# Curvature enhancement of the tunnel field in a gate-all-around cell

**Student:** A planar cell with dielectric thickness $t$ and voltage $V$ has the field $V/t$. I wrap the same dielectric around a pillar and keep the same voltage. Why should the field at the channel change?

**Lecturer:** Because the field lines converge on the channel. Let us fix the model, then turn that sentence into a factor.

The channel surface is a cylinder of radius $R$. The dielectric fills $R<r<R+t$, and the gate begins at $r=R+t$. Our premises are:

- The channel surface and the gate surface are equipotentials.
- The dielectric contains no free or trapped charge and, until Problem 5, has one constant permittivity $\varepsilon$.
- The field is radial and depends on $r$ alone, so the ends of the pillar play no part.
- $V>0$ is the potential of the gate surface minus that of the channel surface. Voltage dropped inside the semiconductor is not part of $V$.

The field points inward, from gate to channel. I write $E(r)$ for its magnitude. The tunnel field is $E(R)$, taken just inside the dielectric, where an electron from the channel enters it.

## Problem 1: How does the field vary across the dielectric?

*The channel carries the charge $-\lambda$ per unit length, with $\lambda>0$. Find $E(r)$ for $R<r<R+t$.*

**Student:** The gate surrounds the whole pillar. Shouldn't its charge appear in the answer as well?

**Lecturer:** Choose the Gaussian surface first. Take a coaxial cylinder of radius $r$ and length $\ell$ that lies inside the dielectric. What does it enclose?

**Student:** The channel charge $-\lambda\ell$. The gate lies outside it.

**Lecturer:** And what is the outward flux of the displacement?

**Student:** The field points inward, so the curved wall gives $-\varepsilon E(r)\,2\pi r\ell$. The flat ends give nothing, because the field is parallel to them. Gauss's law then reads

$$-\varepsilon E(r)\,2\pi r\ell=-\lambda\ell
\quad\Longrightarrow\quad
E(r)=\frac{\lambda}{2\pi\varepsilon r}.$$

**Lecturer:** So the product $rE(r)$ is the same at every radius in the dielectric. The field is largest at the channel and smallest at the gate.

**Student:** But in the planar cell $E$ itself is constant. Which step makes the difference?

**Lecturer:** The area. The same flux passes through $2\pi r\ell$, which shrinks toward the channel. Between parallel plates the area does not change, so neither does the field.

**Result 1.** $rE(r)=\lambda/(2\pi\varepsilon)$ throughout the dielectric.

## Problem 2: What is the field at a given voltage?

*Eliminate $\lambda$ in favour of $V$. Then find the ratio $F$ of the tunnel field to the planar field $V/t$.*

**Student:** The potential rises from channel to gate at the rate $E(r)$, so I integrate:

$$V=\int_R^{R+t}E(r)\,dr=\frac{\lambda}{2\pi\varepsilon}\ln\frac{R+t}{R}.$$

Dividing Result 1 by this removes $\lambda$ and $\varepsilon$ together:

$$E(r)=\frac{V}{r\,\ln(1+t/R)}.$$

**Lecturer:** Now set $r=R$ and divide by $V/t$.

**Student:** With $x=t/R$,

$$F=\frac{E(R)}{V/t}=\frac{t}{R\,\ln(1+t/R)}=\frac{x}{\ln(1+x)}.$$

I still distrust the comparison. You hold the voltage fixed. Suppose I hold the charge per unit area of channel fixed instead?

**Lecturer:** Then work it out. Call the magnitude of that charge density $\sigma$. On the cylinder $\lambda=2\pi R\sigma$, so Result 1 gives $E(R)=\sigma/\varepsilon$.

**Student:** That is the planar expression too. So the enhancement disappears?

**Lecturer:** At equal $\sigma$ the two fields are equal. At equal $V$ the cylinder holds more charge per unit channel area, by the factor $F$. The factor is therefore also the ratio of the capacitances per unit channel area. That is why the statement must say "at equal thickness and voltage".

**Result 2.** For a single dielectric, at equal thickness $t$ and voltage $V$, the tunnel field is $F\,V/t$ with $F=x/\ln(1+x)$ and $x=t/R$.

## Problem 3: How can the field rise if its average cannot?

*Show that the thickness average of $E$ is $V/t$ in both geometries. Prove that $1<F<1+x$ for $x>0$, and find the radius $r_*$ at which the local field equals $V/t$.*

**Student:** This is my main objection. The integral of the field across the dielectric is $V$, and the thickness is $t$. The average field is

$$\frac1t\int_R^{R+t}E(r)\,dr=\frac Vt,$$

whatever the shape. Where does the extra field come from?

**Lecturer:** From the gate side. An average fixes neither end. Write the logarithm as an integral and bound it:

$$\ln(1+x)=\int_R^{R+t}\frac{dr}{r}.$$

Inside the interval, $1/r$ lies between $1/(R+t)$ and $1/R$.

**Student:** Then the integral lies between $t/(R+t)$ and $t/R$:

$$\frac{x}{1+x}<\ln(1+x)<x.$$

All three terms are positive. Dividing $x$ by each reverses the order, so $1<F<1+x$.

**Lecturer:** Now the gate side. Since $rE$ is constant,

$$\frac{E(R+t)}{V/t}=\frac{R}{R+t}\,F=\frac{F}{1+x}.$$

**Student:** By the upper bound, that is less than one. So the field exceeds the planar value at the channel and falls short of it at the gate, and the average survives.

**Lecturer:** Between the two there is a crossing. Where?

**Student:** I set $E(r_*)=V/t$:

$$\frac{V}{r_*\ln(1+x)}=\frac Vt
\quad\Longrightarrow\quad
r_*=\frac{t}{\ln(1+x)}=RF.$$

**Lecturer:** Which gives $F$ a geometric meaning: it is $r_*/R$. The enhancement at the channel is the ratio of the crossing radius to the channel radius.

**Result 3.** For $x>0$, $1<F<1+x$. The local field equals $V/t$ at $r_*=RF$, which lies inside the dielectric.

## Problem 4: What does a weak curvature do?

*Expand $F$ through second order in $x$, and bound the remainder for every $x>0$.*

**Student:** I can expand the logarithm and divide. Why ask for more?

**Lecturer:** Division gives the coefficients. I also want to know on which side of the truncated series the true value lies. Start from

$$\int_0^1(1+x)^s\,ds=\left[\frac{(1+x)^s}{\ln(1+x)}\right]_{s=0}^{s=1}=\frac{x}{\ln(1+x)}=F.$$

The logarithm is gone from the integrand. Expand the power in $x$ at fixed $s$, with Lagrange's remainder:

$$(1+x)^s=1+sx+\frac{s(s-1)}2x^2+\frac{s(s-1)(s-2)}6(1+\xi)^{s-3}x^3,$$

where $0<\xi<x$.

**Student:** But $\xi$ depends on $s$, and you are about to integrate over $s$.

**Lecturer:** So we bound the last term before integrating. For $0<s<1$, what is the sign of $s(s-1)(s-2)$?

**Student:** Two factors are negative, so the product is positive. And $(1+\xi)^{s-3}$ lies between 0 and 1, because the base exceeds one and the exponent is negative. The last term is therefore positive and smaller than $s(s-1)(s-2)x^3/6$.

**Lecturer:** Now the integrals over $s$:

$$\int_0^1 s\,ds=\frac12,\qquad
\int_0^1\frac{s(s-1)}2\,ds=\frac12\left(\frac13-\frac12\right)=-\frac1{12},$$

$$\int_0^1\frac{s(s-1)(s-2)}6\,ds=\frac16\left(\frac14-1+1\right)=\frac1{24}.$$

**Student:** Hence

$$F=1+\frac x2-\frac{x^2}{12}+\rho,\qquad 0<\rho<\frac{x^3}{24}.$$

The first correction is half of $t/R$. Since the field varies as $1/r$ over the whole thickness, why isn't it all of $t/R$?

**Lecturer:** Use the crossing radius. The full ratio $1+x$ compares the channel with the gate. The factor $F$ compares the channel with $r_*$, and

$$r_*-R=R(F-1)=\frac t2-\frac{t^2}{12R}+R\rho.$$

To leading order the crossing sits at mid-thickness, so half of the variation lies on the channel side.

**Student:** And on which side of mid-thickness is it?

**Lecturer:** For $0<s<1$ the function $(1+x)^s$ is strictly concave in $x$, so for $x>0$ it lies below its tangent $1+sx$. Integrating over $s$ gives $F<1+x/2$. The crossing is nearer to the channel than to the gate.

**Result 4.** For every $x>0$, $F$ exceeds $1+x/2-x^2/12$ by less than $x^3/24$, and it stays below $1+x/2$. As $R\to\infty$ at fixed $t$, $F\to1$ and the planar field returns.

The ratio $x=t/R$ is varied here, and the enhancement $F$ of a single dielectric is plotted with its first-order and second-order expansions. The three curves merge at weak curvature. As $x$ grows they separate, and $F$ stays between the two expansions, below $1+x/2$ and above $1+x/2-x^2/12$.

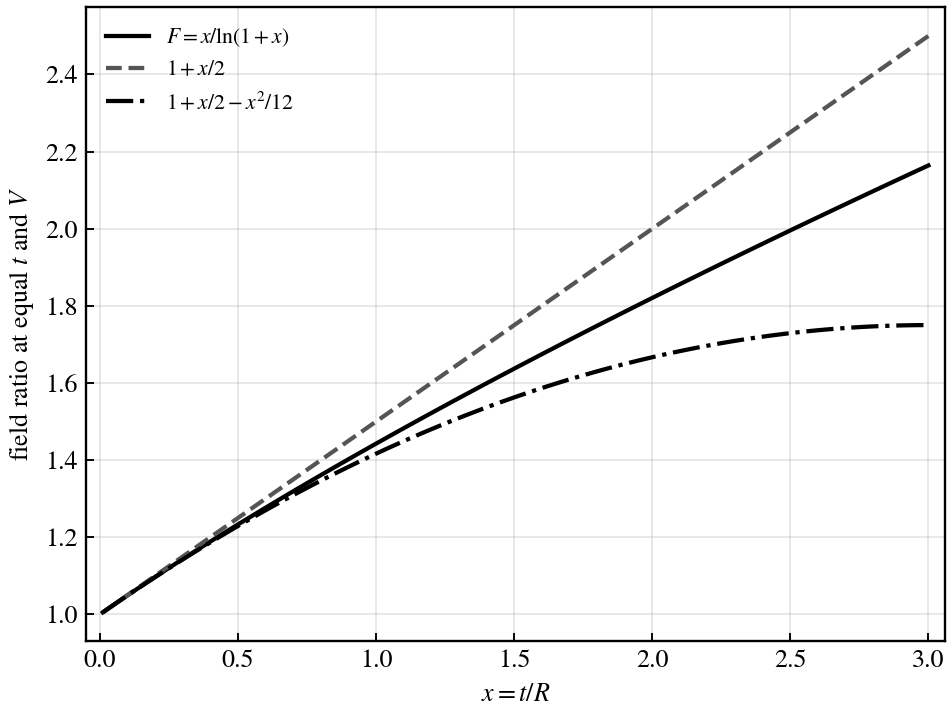

## Problem 5: Why does Result 2 say "single dielectric"?

*Put a layer of thickness $t_1$ and permittivity $\varepsilon_1$ on the channel, and a second layer with $t_2$ and $\varepsilon_2$ around it. There is no charge in the layers or at their interface. Compare the tunnel field with that of the planar stack of the same layers at the same $V$.*

**Student:** The permittivity cancelled in Problem 2. Can't I put the total thickness into $F$ and be done?

**Lecturer:** It cancelled because it was the same everywhere. Gauss's law now makes $r\varepsilon E$ continuous across the interface. Let $\kappa=\varepsilon_1/\varepsilon_2$. What is the field in the outer layer?

**Student:** If the inner layer has $E=A/r$, the outer one has $E=\kappa A/r$. The voltage is

$$V=A(L_1+\kappa L_2),\qquad
L_1=\ln\frac{R+t_1}{R},\qquad
L_2=\ln\frac{R+t_1+t_2}{R+t_1}.$$

So the tunnel field is $A/R=V/[R(L_1+\kappa L_2)]$. In the planar stack the inner field is $V/(t_1+\kappa t_2)$. The ratio is

$$F_{\text{stack}}=\frac{t_1+\kappa t_2}{R\,(L_1+\kappa L_2)}.$$

**Lecturer:** Set $\kappa=1$. The logarithms add up to $\ln[1+(t_1+t_2)/R]$, and $F$ returns with $t=t_1+t_2$. Now differentiate with respect to $\kappa$:

$$\frac{dF_{\text{stack}}}{d\kappa}=\frac{t_2L_1-t_1L_2}{R\,(L_1+\kappa L_2)^2}.$$

**Student:** I need the sign of the numerator. In the inner layer $1/r>1/(R+t_1)$, so $L_1>t_1/(R+t_1)$. In the outer layer the inequality turns round, so $L_2<t_2/(R+t_1)$. Then

$$t_2L_1>\frac{t_1t_2}{R+t_1}>t_1L_2,$$

and the derivative is positive.

**Lecturer:** So the ratio depends on the permittivities, and total thickness alone does not determine it. Raising $\varepsilon_2$ at fixed $\varepsilon_1$ lowers $\kappa$, and with it the curvature enhancement.

**Result 5.** For a stack, $F_{\text{stack}}$ replaces $F$. It reduces to $F$ at equal permittivities and increases with $\varepsilon_1/\varepsilon_2$.

## Problem 6: What happens on the test pillar?

*A pillar whose channel surface has a radius of 100 nm carries a single oxide of thickness 10 nm. The voltage across the oxide is 8 V. Find the enhancement, the fields at both surfaces, the crossing radius, and the voltage that would give the channel the planar field.*

**Student:** The ratio is $x=t/R=$ 0.100. The closed form gives $F=$ 1.04921, an enhancement of 4.92 percent.

**Lecturer:** Check it against the series before you trust your logarithm.

**Student:** Here is the comparison:

| Expression | Value |
|---|---|
| $1+x/2$ | 1.05000 |
| $1+x/2-x^2/12$ | 1.04917 |
| $x/\ln(1+x)$ | 1.04921 |

The closed form exceeds the second-order value by 3.92 × 10⁻⁵. The bound $x^3/24$ is 4.17 × 10⁻⁵, so the remainder is positive and within its limit.

**Lecturer:** Good. Now the fields.

**Student:** The planar cell has $V/t=$ 0.800 V/nm. On the pillar I find

- at the channel, $F\,V/t=$ 0.8394 V/nm;
- at the gate, $F/(1+x)\cdot V/t=$ 0.7631 V/nm.

The crossing radius is $RF=$ 104.92 nm. That is 4.92 nm from the channel surface, just on the channel side of mid-thickness, as Problem 4 requires.

**Lecturer:** And the voltage for an unenhanced channel field?

**Student:** The tunnel field is proportional to $V$, so I divide by $F$. That gives 7.625 V, a reduction of 0.375 V. But suppose someone had measured the pillar with its oxide on, and the quoted radius were the outer one?

**Lecturer:** Then $R$ in our formula would be the quoted radius minus the oxide thickness, which is 90 nm. The factor would become 1.0546, which is larger, because the channel would be more sharply curved. In this problem the quoted radius belongs to the channel surface.

**Student:** So the answer for this pillar is $F=$ 1.049: at the same oxide thickness and voltage, the tunnel field is 4.92 percent above the planar value.

**Result 6.** The channel field is 0.8394 V/nm, against 0.800 V/nm in the planar cell.